# Voltage attenuation along a leaky crosspoint line

A line of a crosspoint array feeds its cells through its own resistance. The current drawn by a cell passes through every segment between that cell and the driver, so the far cell receives less voltage than the driver applies. For $N$ cells of conductance $G$, joined by segments of resistance $r$ and driven at one end with a voltage $V_0$, the far cell receives

$$
\frac{V_N}{V_0}=\frac{\cosh(t/2)}{\cosh\left[(N+\tfrac12)t\right]},\qquad 2\sinh\frac t2=\sqrt{rG}.
$$

At a fixed tolerance on this ratio, the number of cells that the line can serve scales as $1/\sqrt{rG}$ when $rG\to0$.

## 1. Premises and conventions

1. **Layout.** The line has nodes $n=0,1,\dots,N$, with $N\ge1$. Node 0 is the driver terminal and carries no cell. Each of the nodes $1,\dots,N$ carries one cell. Segment $n$ joins node $n-1$ to node $n$, so there are $N$ segments, and one of them lies between the driver and the first cell.
2. **Segments.** Every segment is an ohmic resistor of the same resistance $r>0$.
3. **Cells.** Every cell is an ohmic conductor of the same conductance $G>0$, independent of voltage and time.
4. **Ground.** The second terminal of each cell lies on a crossing line and is held at ground potential. All voltages are measured from this ground.
5. **Drive.** An ideal source holds node 0 at $V_0>0$.
6. **Far end.** The line is open beyond node $N$: no current leaves that node except through its cell.
7. **Steady state.** Voltages and currents are constant in time, so no charge accumulates on a node.

We write $V_n$ for the voltage of node $n$ and $I_n$ for the current in segment $n$, counted positive in the direction away from the driver. The product of a resistance and a conductance is a pure number, and we abbreviate it as

$$
x=rG>0 .
$$

## 2. The circuit equations

Ohm's law for segment $n$ reads

$$
V_{n-1}-V_n=rI_n,\qquad n=1,\dots,N. \tag{1}
$$

By premises 3 and 4, cell $n$ carries the current $GV_n$ to ground. By premise 7, Kirchhoff's current law applies at node $n$: the current that arrives through segment $n$ equals the cell current plus the current that leaves through the next segment. Hence

$$
I_n=GV_n+I_{n+1},\qquad n=1,\dots,N,\qquad I_{N+1}=0, \tag{2}
$$

where the convention $I_{N+1}=0$ expresses the open end of premise 6.

To give the last node the same equation as the others, we define an auxiliary voltage $V_{N+1}$ by extending (1) to $n=N+1$. Since $I_{N+1}=0$, this definition gives

$$
V_{N+1}=V_N. \tag{3}
$$

Now multiply (2) by $r$ and replace $rI_n$ and $rI_{n+1}$ by the voltage differences from (1):

$$
V_{n-1}-V_n=xV_n+V_n-V_{n+1}.
$$

Collecting terms yields a linear recurrence of second order with constant coefficients,

$$
V_{n+1}-(2+x)V_n+V_{n-1}=0,\qquad n=1,\dots,N. \tag{4}
$$

Its two boundary conditions are the prescribed value $V_0$ and the end condition (3). The parameters $r$ and $G$ enter (3) and (4) through their product alone. Two lines with the same $N$ and the same $rG$ therefore obey the same equations for $V_n/V_0$.

## 3. The solution is unique

Consider the power $V_{n-1}I_n$ that enters segment $n$, and subtract the power $V_nI_{n+1}$ that passes on to the next segment. Adding and subtracting $V_nI_n$, and then using (1) and (2), gives

$$
V_{n-1}I_n-V_nI_{n+1}=(V_{n-1}-V_n)I_n+V_n(I_n-I_{n+1})=rI_n^2+GV_n^2 .
$$

When this is summed from $n=1$ to $N$, the left side telescopes. Its last term vanishes because $I_{N+1}=0$, which leaves the power balance

$$
V_0I_1=r\sum_{n=1}^{N}I_n^2+G\sum_{n=1}^{N}V_n^2. \tag{5}
$$

Suppose that two solutions of (1) and (2) have the same drive voltage. The equations are linear, so the difference of the two is a solution with zero drive voltage. For this difference the left side of (5) vanishes. The right side is a sum of non-negative terms, so every current in it is zero, and by (1) every node voltage equals the drive voltage, which is zero. The two solutions thus coincide, and any solution that we construct is the solution of the circuit.

## 4. General solution of the recurrence

Insert the trial form $V_n=\lambda^n$, with $\lambda\ne0$, into (4) and divide by $\lambda^{n-1}$:

$$
\lambda^2-(2+x)\lambda+1=0 .
$$

The discriminant is $(2+x)^2-4=x(x+4)>0$, so the two roots are real and distinct. Their product is 1 and their sum is $2+x>0$, so both are positive and each is the reciprocal of the other. We can therefore write them as $e^{t}$ and $e^{-t}$ with $t>0$. The sum of the roots then fixes $t$:

$$
2\cosh t=2+x. \tag{6}
$$

The identity $\cosh t=1+2\sinh^2(t/2)$ turns (6) into $4\sinh^2(t/2)=x$. Taking the positive root, we obtain

$$
2\sinh\frac t2=\sqrt{rG},\qquad t=2\,\mathrm{arsinh}\frac{\sqrt{rG}}{2}. \tag{7}
$$

We call $t$ the attenuation constant per segment. By linearity, the combination

$$
V_n=Ae^{nt}+Be^{-nt} \tag{8}
$$

solves (4) for any constants $A$ and $B$. It is the general solution, for the following reason. The recurrence determines all later voltages from $V_0$ and $V_1$. The equations $A+B=V_0$ and $Ae^t+Be^{-t}=V_1$ have the determinant $e^{-t}-e^{t}\ne0$, so (8) can match any such pair.

## 5. Applying the boundary conditions

**Open end.** Substituting (8) into $V_{N+1}-V_N=0$ gives

$$
Ae^{Nt}\left(e^{t}-1\right)+Be^{-Nt}\left(e^{-t}-1\right)=0 .
$$

Because $e^{-t}-1=-e^{-t}(e^t-1)$ and $e^t-1\neq0$, this reduces to $Ae^{Nt}=Be^{-(N+1)t}$. Multiplication by $e^{t/2}$ makes the relation symmetric, and we name the common value $C/2$:

$$
Ae^{(N+1/2)t}=Be^{-(N+1/2)t}=\frac C2 .
$$

With these coefficients, (8) becomes

$$
V_n=\frac C2\left[e^{-(N+1/2-n)t}+e^{(N+1/2-n)t}\right]=C\cosh\left[(N+\tfrac12-n)t\right].
$$

The half-integer has a direct meaning. Condition (3) makes the voltages at $N$ and $N+1$ equal, so the hyperbolic cosine has its minimum midway between them, half a segment beyond the last cell.

**Driven end.** Setting $n=0$ gives $C=V_0/\cosh[(N+\tfrac12)t]$. The voltage profile is therefore

$$
\frac{V_n}{V_0}=\frac{\cosh\left[(N+\tfrac12-n)t\right]}{\cosh\left[(N+\tfrac12)t\right]}. \tag{9}
$$

At $n=N$ the argument in the numerator is $t/2$, and we arrive at the far-end ratio

$$
\boxed{\;\frac{V_N}{V_0}=\frac{\cosh(t/2)}{\cosh\left[(N+\tfrac12)t\right]}\;} \tag{10}
$$

with $t$ given by (7). No expansion was made, so (9) and (10) hold for every $N\ge1$ and every $rG>0$ under premises 1 to 7.

The hyperbolic cosine is positive and increases with positive argument. Equation (9) thus implies

$$
V_0>V_1>\dots>V_N>0, \tag{11}
$$

so the far cell is the one with the lowest voltage. For the same reason, the ratio (10) falls strictly when $N$ grows at fixed $rG$.

**Check with one cell.** For $N=1$ the circuit is a voltage divider made of $r$ and $1/G$, which gives $V_1/V_0=1/(1+x)$. The identity $\cosh(3t/2)=(2\cosh t-1)\cosh(t/2)$, together with (6), reduces (10) to the same value.

**Check with two cells.** For $N=2$, working backward from the open end gives $V_1=(1+x)V_2$ and then $V_0=V_1+x(V_1+V_2)=(1+3x+x^2)V_2$. In (10) we use $\cosh(5t/2)=2\cosh t\,\cosh(3t/2)-\cosh(t/2)$. This gives $V_0/V_2=(2+x)(1+x)-1=1+3x+x^2$, in agreement.

## 6. Currents and the load on the driver

The segment currents follow from (1) and (9). The difference of two hyperbolic cosines is

$$
\cosh\left[(N+\tfrac32-n)t\right]-\cosh\left[(N+\tfrac12-n)t\right]=2\sinh\frac t2\,\sinh\left[(N+1-n)t\right].
$$

By (7), $2\sinh(t/2)/r=\sqrt{G/r}$, and so

$$
I_n=V_0\sqrt{\frac Gr}\;\frac{\sinh\left[(N+1-n)t\right]}{\cosh\left[(N+\tfrac12)t\right]}. \tag{12}
$$

The current is largest in the first segment and decreases along the line. By (1), the voltage drop per segment does the same. The driver sees the input conductance

$$
G_{\mathrm{in}}=\frac{I_1}{V_0}=\sqrt{\frac Gr}\;\frac{\sinh(Nt)}{\cosh\left[(N+\tfrac12)t\right]}. \tag{13}
$$

For in-memory multiplication, we take the current of a cell to represent the product of its stored conductance $G$ and the input $V_0$. The intended current is $GV_0$, while the delivered current is $GV_n$. The relative shortfall of cell $n$ is therefore $1-V_n/V_0$. By (11) it is largest at the far end, where we call it the far-end loss:

$$
\delta=1-\frac{V_N}{V_0}. \tag{14}
$$

Summing (2) over all nodes gives $I_1=G\sum_n V_n$. The shortfall averaged over the cells is consequently

$$
\bar\delta=1-\frac1N\sum_{n=1}^{N}\frac{V_n}{V_0}=1-\frac{G_{\mathrm{in}}}{NG}. \tag{15}
$$

## 7. Short lines and long lines

### Bounds on the loss

Summing (2) from node $n$ to the end gives $I_n=G\sum_{m=n}^{N}V_m$. Summing (1) over all segments then expresses the total drop through the cell voltages:

$$
V_0-V_N=r\sum_{n=1}^{N}I_n=x\sum_{n=1}^{N}\sum_{m=n}^{N}V_m=x\sum_{m=1}^{N}mV_m. \tag{16}
$$

The weight $m$ appears because the current of cell $m$ crosses $m$ segments. Using $\sum_{m=1}^N m=N(N+1)/2$, we define

$$
s=\tfrac12\,rG\,N(N+1).
$$

By (11), each $V_m$ in (16) is at least $V_N$ and less than $V_0$. Dividing (16) by $V_0$ therefore gives $s(1-\delta)\le\delta<s$, which rearranges to

$$
\frac{s}{1+s}\le\delta<s. \tag{17}
$$

The upper bound is the loss obtained by letting every cell draw the full current $GV_0$. It exceeds the true loss by a factor of at most $1+s$. For $s\ll1$ the loss is thus $\delta\simeq rGN(N+1)/2$, which grows quadratically with the number of cells.

### Exponential decay

Writing both hyperbolic cosines in (10) as exponentials gives

$$
\frac{V_N}{V_0}=\frac{\left(1+e^{-t}\right)e^{-Nt}}{1+e^{-(2N+1)t}}. \tag{18}
$$

For $Nt\gg1$ the denominator tends to 1, and each added cell multiplies the far-end voltage by a factor that tends to $e^{-t}$. We therefore define the decay length, counted in cells, as $\ell=1/t$.

The same rewriting of (13) gives

$$
G_{\mathrm{in}}=\sqrt{\frac Gr}\;e^{-t/2}\,\frac{1-e^{-2Nt}}{1+e^{-(2N+1)t}}. \tag{19}
$$

The last fraction increases with $N$ and tends to 1. The input conductance therefore saturates at $\sqrt{G/r}\,e^{-t/2}$, and the driver current stays bounded however many cells are added.

## 8. The useful length

### Definition and closed form

Choose a fraction $\eta$ with $0<\eta<1$, and require that every cell receive at least $\eta V_0$. We define the useful length $N_\eta$ as the largest number of cells that meets this requirement. By (11) it suffices to test the far cell, and by (10) the requirement becomes

$$
\cosh\left[(N+\tfrac12)t\right]\le\frac{\cosh(t/2)}{\eta}.
$$

The inverse hyperbolic cosine is increasing, so we can apply it to both sides and solve for $N$. The result is $N\le N^*$, with

$$
N^*=\frac1t\,\mathrm{arcosh}\!\left(\frac{\cosh(t/2)}{\eta}\right)-\frac12,\qquad N_\eta=\lfloor N^*\rfloor. \tag{20}
$$

Here $\lfloor\cdot\rfloor$ denotes rounding down to an integer. The value $N_\eta=0$ means that even a single cell fails the requirement, which is the case when $1/(1+x)<\eta$.

### Scaling with the product of resistance and conductance

Put $q=\sqrt{rG}$ and let $q\to0$ at fixed $\eta$. Equation (7) gives the expansions

$$
t=q-\frac{q^3}{24}+O(q^5),\qquad \cosh\frac t2=\sqrt{1+\frac{q^2}{4}}=1+\frac{q^2}{8}+O(q^4).
$$

Define $a_\eta=\mathrm{arcosh}(1/\eta)$. The derivative of $\mathrm{arcosh}\,y$ is $1/\sqrt{y^2-1}$, which equals $\eta/\sqrt{1-\eta^2}$ at $y=1/\eta$. The argument in (20) exceeds $1/\eta$ by $q^2/(8\eta)+O(q^4)$, so Taylor's theorem gives

$$
\mathrm{arcosh}\!\left(\frac{\cosh(t/2)}{\eta}\right)=a_\eta+\frac{q^2}{8\sqrt{1-\eta^2}}+O(q^4).
$$

Multiplying by $1/t=q^{-1}\left[1+q^2/24+O(q^4)\right]$ and subtracting $1/2$, we find

$$
N^*=\frac{a_\eta}{\sqrt{rG}}-\frac12+\left(\frac{a_\eta}{24}+\frac{1}{8\sqrt{1-\eta^2}}\right)\sqrt{rG}+O\!\left((rG)^{3/2}\right). \tag{21}
$$

Rounding down changes $N^*$ by less than one cell, while the first term of (21) grows without bound. Hence

$$
\boxed{\;N_\eta\simeq\frac{\mathrm{arcosh}(1/\eta)}{\sqrt{rG}}\qquad(rG\to0)\;} \tag{22}
$$

in the sense that the ratio of the two sides tends to 1. The tolerance sets the prefactor, and the circuit sets the scale $1/\sqrt{rG}$. In this limit, doubling the useful length requires dividing $rG$ by four, whether through the segments, the cells or both.

The bounds (17) bracket the useful length without any expansion. The requirement is $\delta\le1-\eta$. It is met if $s\le1-\eta$, and it fails if $s/(1+s)>1-\eta$. In terms of $N$,

$$
N(N+1)\le\frac{2(1-\eta)}{rG}\ \text{ is sufficient},\qquad N(N+1)\le\frac{2(1-\eta)}{\eta\,rG}\ \text{ is necessary}. \tag{23}
$$

### Cells with unequal conductances

For this subsection, replace premise 3 by ohmic cells with individual conductances $0\le G_n\le G$. Mark the voltages and currents of this line with primes, and compare it with the uniform line. By linearity we may scale the two drives so that $V'_N=V_N>0$. The circuit equations can then be solved backward from the open end:

$$
I'_n=I'_{n+1}+G_nV'_n,\qquad V'_{n-1}=V'_n+rI'_n .
$$

Suppose that $0<V'_n\le V_n$ and $0\le I'_{n+1}\le I_{n+1}$, as is true at $n=N$. The first equation then gives $0\le I'_n\le I_n$, and the second gives $0<V'_{n-1}\le V_{n-1}$. By induction $V'_0\le V_0$, and therefore

$$
\frac{V'_N}{V'_0}\ge\frac{V_N}{V_0}. \tag{24}
$$

All currents are non-negative, so the far cell again has the lowest voltage. The uniform line is thus the worst case among all stored patterns with $G_n\le G$, and a line of at most $N_\eta$ cells meets the requirement for each of them.

## 9. Numerical illustration: an aluminium line

Take an Al line with segments of $r=$ 0.5 Ω and $N=$ 64 cells of $G=$ 50 µS, under premises 1 to 7. The metal enters through the given value of $r$. We assume a drive of $V_0=$ 0.2 V and a required fraction $\eta=$ 0.95. Results that use these two assumed parameters belong to this model line.

**Attenuation.** The product $rG$ is 2.50 × 10⁻⁵, and its square root is 0.00500. Equation (7) gives $t=$ 0.004999995, so the decay length is $\ell=$ 200 cells. The argument in the denominator of (10) is $(N+\tfrac12)t=$ 0.3225, and the far-end ratio is

$V_N/V_0=$ 0.9502.

The far cell receives 190.0 mV, a loss of $\delta=$ 4.98 %. This lies between the bounds of (17), which are 4.94 % and 5.20 %.

**Profile.** Equations (9) and (12) give the following values along the line.

| Node $n$ | $V_n/V_0$ | $V_n$ (mV) | $I_n$ (µA) |
|---|---|---|---|
| 1 | 0.9985 | 199.7 | 619 |
| 16 | 0.9782 | 195.6 | 470 |
| 32 | 0.9627 | 192.5 | 315 |
| 48 | 0.9534 | 190.7 | 162 |
| 64 | 0.9502 | 190.0 | 9.50 |

The first half of the line carries the larger currents and accounts for 74.8 % of the total drop.

**Load.** By (13) the driver sees $G_{\mathrm{in}}=$ 3.09 mS, against $NG=$ 3.20 mS for a line without resistance. By (15) the cell currents fall short of $GV_0$ by 3.35 % on average.

**Useful length.** The prefactor in (22) is $a_\eta=$ 0.3230. The two conditions (23) place the useful length between 62 and 64 cells, inclusive. The table gives the result of (20) and the first two terms of (21), for the given segment resistance and for one quarter and four times that value, at the same $G$.

| $r$ (Ω) | $N^*$ from (20) | $a_\eta/\sqrt{rG}-1/2$ | $N_\eta$ |
|---|---|---|---|
| 0.125 | 128.716 | 128.715 | 128 |
| 0.500 | 64.109 | 64.107 | 64 |
| 2 | 31.808 | 31.804 | 31 |

Each fourfold increase in $r$ halves $N^*+\tfrac12$ to within one part in a thousand. At the given resistance, the line of 64 cells is the longest that meets the assumed requirement: one more cell lowers the far-end ratio from 0.9502 to 0.9487, below $\eta=$ 0.95.

The plot below shows the far-end loss $\delta=1-V_N/V_0$ from (10) against $N$, treated as continuous, for the three segment resistances of the table at $G=$ 50 µS. The loss grows nearly quadratically on short lines and levels off on long ones, where the far cell receives almost no voltage. Each curve crosses the tolerance $1-\eta=$ 5.0 % at its own $N^*$, and each fourfold increase in $r$ moves this crossing to about half as many cells, as (22) predicts.

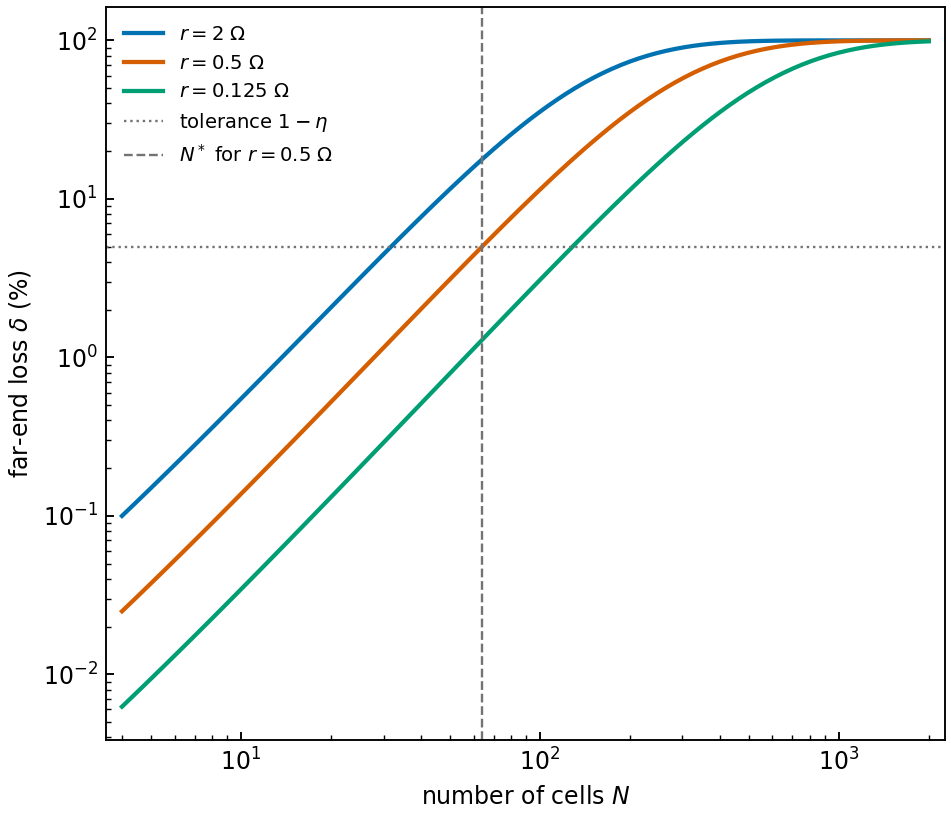

